The new run is for electrons in a parabolic band, with a barrier that lets through only 20 % of the transport at energies below its top. I wanted to know how far the barrier upsets the Wiedemann–Franz law, which ties the electronic heat conductivity $\kappa_e$ to the electrical conductivity $\sigma$ at temperature $T$ through $\kappa_e = L_0\sigma T$. The parameter $\eta$ is the height of the Fermi level above the band edge, in units of $k_BT$.

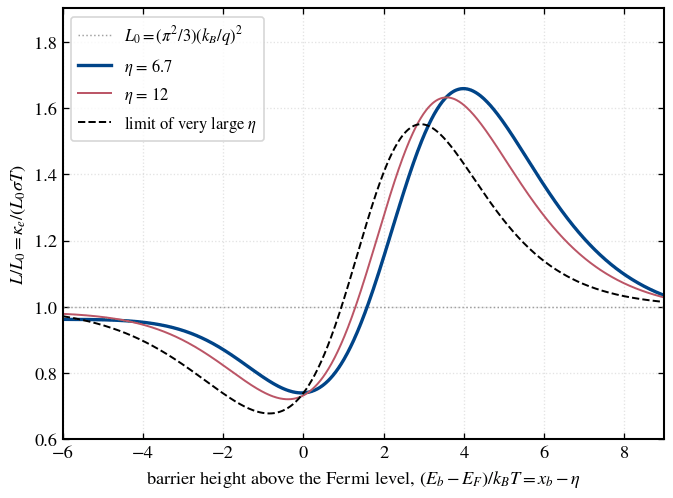

What catches my eye is the place where the barrier top sits exactly at the Fermi level, zero on the horizontal axis. The three curves nearly meet there, well below the dotted line. Why that much below?

My idea is that $L$ measures a spread. Let $u$ be a carrier's energy relative to the Fermi level, in $k_BT$. Heat conduction is defined at zero electric current, so the part of the heat that goes with a net current drops out. What remains is the variance:

$$\frac{L}{L_0}=\frac{3}{\pi^2}\left(\langle u^2\rangle-\langle u\rangle^2\right)$$

The averages are weighted by each energy's contribution to $\sigma$.

Quick test on the dashed curve, where transport is constant in energy apart from the barrier's step. The thermal window is symmetric about $u=0$, so both halves have the same mean square, $\pi^2/3$. Weakening the lower half can't change that. It only shifts the mean. With a fraction $t$ transmitted below the barrier,

$$\langle u\rangle = 2\ln 2\,\frac{1-t}{1+t}$$

For $t=0.2$ this is $1.386\times0.667=0.924$. The loss is then $0.924^2\times3/\pi^2=0.26$. Measured on the vertical axis, the gap between the dotted line and the dashed curve at zero agrees.

The same mean sets the Seebeck coefficient, $|S|=(k_B/q)\langle u\rangle$, with $q$ the elementary charge. So at this point of the dashed curve

$$\frac{L}{L_0}=1-\frac{S^2}{L_0}$$

The solid curves need the full variance. Their transport grows with energy, which raises the mean but also the mean square. For $\eta=6.7$ the run gives $|S|=132$ µV/K, so $S^2/L_0=0.71$. The mean-square term has meanwhile risen from 1 to 1.45, and the difference is 0.74 again. The curves nearly meet because the two rises nearly cancel.

The short form can never exceed 1, yet further right every curve does. There the barrier top is off centre and the two halves no longer match: a few carriers pass high above the Fermi level while many leak through near it. Two separated groups make a wide spread, so the variance formula still holds, but its shortcut doesn't.

New case: a leakier barrier, $t=0.5$, still level with the Fermi energy and with large $\eta$. The mean falls to $1.386/3=0.462$, the loss to 0.065, and $L/L_0$ comes back up to about 0.94. Halving the transport below the Fermi level hardly disturbs Wiedemann–Franz. For a barrier that blocks everything below its top, put $t=0$; the answer should land just above 0.4.

Run time: the calculation behind this took 0.02 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
